\textbf{Lecturer:} Here is the problem. An aluminium contact on uniformly doped p-type silicon forms a Schottky diode, held at short circuit at 300 K. The acceptor density is $N_A=10^{15}\ \mathrm{cm^{-3}}$ and the assumed band bending is $V_b=0.5$ V. The relative permittivity is $\varepsilon_r=11.7$ (compiled value, Ioffe Institute).

An electron beam of current $I_b=100$ pA strikes the contact at two energies. The generation depths $R$, measured from the silicon surface, are assumed. The collected currents $I_c$ are made-up readings, given as magnitudes.

\begin{center}
\begin{tabular}{cccc}
Setting & $E$ (keV) & $R$ ($\mu$m) & $I_c$ (nA)\\
1 & 10 & 1.5 & 250.0\\
2 & 25 & 7.0 & 612.5
\end{tabular}
\end{center}

The ratio of the two collected currents is uncertain by $\pm u$, with $u=0.2$\,\%. Find the electron diffusion length $L$ and its interval.

Take generation uniform from $0$ to $R$, complete collection in the depletion width $w$, and a semi-infinite, field-free base at low injection. The pair generation rate is $G=\kappa E I_b/q$, with the same unknown $\kappa$ at both energies.

\textbf{Student:} First I need $w$. Do I integrate the field?

\textbf{Lecturer:} Yes. In the depletion approximation the acceptor charge is uniform and the field vanishes at $w$, so
\begin{equation}
V_b=\int_0^w\frac{qN_A}{\varepsilon_r\varepsilon_0}(w-x)\,dx=\frac{qN_Aw^2}{2\varepsilon_r\varepsilon_0}.
\end{equation}
Hence
\begin{equation}
w=\sqrt{\frac{2\varepsilon_r\varepsilon_0V_b}{qN_A}}=0.804\ \mu\mathrm{m},
\end{equation}
which is less than both generation depths.

\textbf{Student:} Beyond $w$ an electron can wander either way. Shouldn't half of them be lost?

\textbf{Lecturer:} Let the diffusion equation decide. Let $n(x)$ be the excess electron density integrated over the lateral plane, with no lateral outflow. With diffusivity $D$, lifetime $\tau$ and $L=\sqrt{D\tau}$,
\begin{equation}
Dn''-\frac{n}{\tau}+g=0,\qquad n(w)=0,\quad n(\infty)=0,
\end{equation}
where $g=G/R$ for $x<R$ and zero below that depth. Multiply by $\varphi=e^{-(x-w)/L}$, which obeys $D\varphi''=\varphi/\tau$, and integrate by parts twice from $w$ to infinity. The terms in $n$ cancel, leaving
\begin{equation}
Dn'(w)=\int_w^\infty g(x)\,e^{-(x-w)/L}\,dx.
\end{equation}
The left side is the electron rate into the depletion region. Each electron created at $x$ therefore counts with weight $e^{-(x-w)/L}$. For $L\to\infty$ this weight tends to 1: an electron that first moves deeper still returns.

\textbf{Student:} Then I add the depletion part and divide by $G$:
\begin{equation}
\eta(R)=\frac{1}{R}\left[w+L\left(1-e^{-(R-w)/L}\right)\right].
\end{equation}
But $\kappa$ is unknown, so I can't get $\eta$ from a current.

\textbf{Lecturer:} Take a ratio. Since $I_c=qG\eta=\kappa EI_b\eta$, both $\kappa$ and $I_b$ cancel:
\begin{equation}
\rho=\frac{\eta(R_2)}{\eta(R_1)}=\frac{I_{c2}\,E_1}{I_{c1}\,E_2}=0.9800.
\end{equation}

\textbf{Student:} One equation for $L$, but a nonlinear one. Two diffusion lengths might fit.

\textbf{Lecturer:} They can't. Put $s=1/L$ and $d_i=R_i-w$. Then
\begin{equation}
\rho=\frac{R_1}{R_2}\left[1+\frac{\int_{d_1}^{d_2}e^{-s(y-d_1)}dy}{we^{sd_1}+\int_0^{d_1}e^{s(d_1-y)}dy}\right].
\end{equation}
As $s$ grows, the numerator falls and the denominator rises. So $\rho$ increases strictly with $L$, and a solution is unique.

\textbf{Student:} If $L$ is much greater than $R$, nearly everything is collected. What is left to measure?

\textbf{Lecturer:} The small deficit. To first order in $1/L$, $\eta=1-(R-w)^2/(2RL)$, so
\begin{equation}
1-\rho\simeq\frac{B}{L},\qquad B=\frac{d_2^2}{2R_2}-\frac{d_1^2}{2R_1}=2.58\ \mu\mathrm{m}.
\end{equation}
This gives the estimate
\begin{equation}
L\simeq\frac{B}{1-\rho}=\frac{2.58\ \mu\mathrm{m}}{0.0200}=129\ \mu\mathrm{m}.
\end{equation}
Solving the full ratio equation numerically gives
\begin{equation}
L=127\ \mu\mathrm{m}.
\end{equation}
That is 18.1 times $R_2$, in keeping with the expansion. The collected fractions are $\eta(R_1)=0.9987$ and $\eta(R_2)=0.9788$.

\textbf{Student:} With the current ratio known to 0.2\,\%, surely $L$ is just as good?

\textbf{Lecturer:} Differentiate the estimate:
\begin{equation}
\frac{\delta L}{L}\simeq\frac{\delta\rho}{1-\rho}=\frac{\rho u}{1-\rho}=9.80\,\%.
\end{equation}
The division by the small deficit enlarges the error. Solving the full equation with $\rho(1-u)$ and $\rho(1+u)$ gives
\begin{equation}
115\ \mu\mathrm{m}<L<141\ \mu\mathrm{m}.
\end{equation}

The curve flattens as $L$ grows, so the narrow band between the horizontal lines $\rho(1-u)$ and $\rho(1+u)$ opens into the wide interval of $L$ between the vertical lines. Plotted is the full ratio $\eta(R_2)/\eta(R_1)$ against $L$, with $w=0.804\ \mu\mathrm{m}$, $R_1=1.5\ \mu\mathrm{m}$ and $R_2=7.0\ \mu\mathrm{m}$ held fixed.

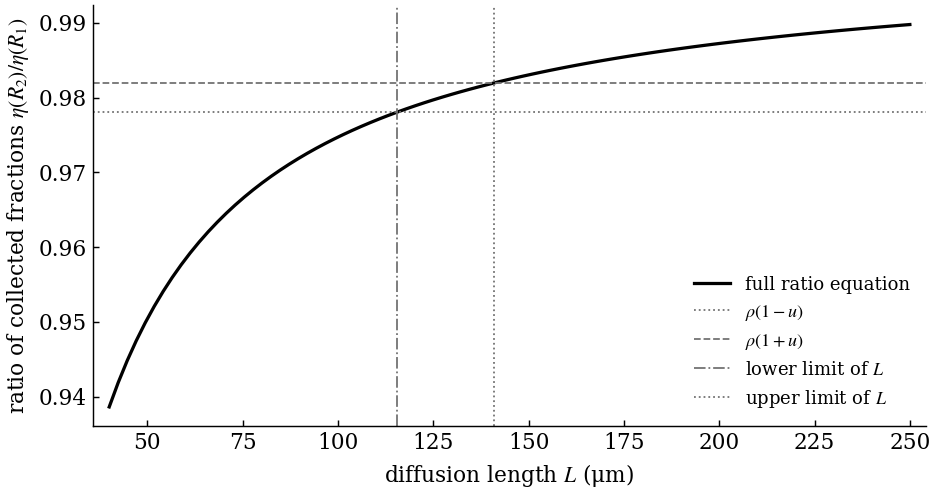

\textbf{Student:} So the energy scan does yield $L$, but I pay for a long diffusion length.

\textbf{Lecturer:} Yes: at fixed $u$, $w$ and depths, $1-\rho\simeq B/L$ makes the relative error grow nearly in proportion to $L$. The value and interval belong to this model, with its assumed band bending and generation depths held fixed.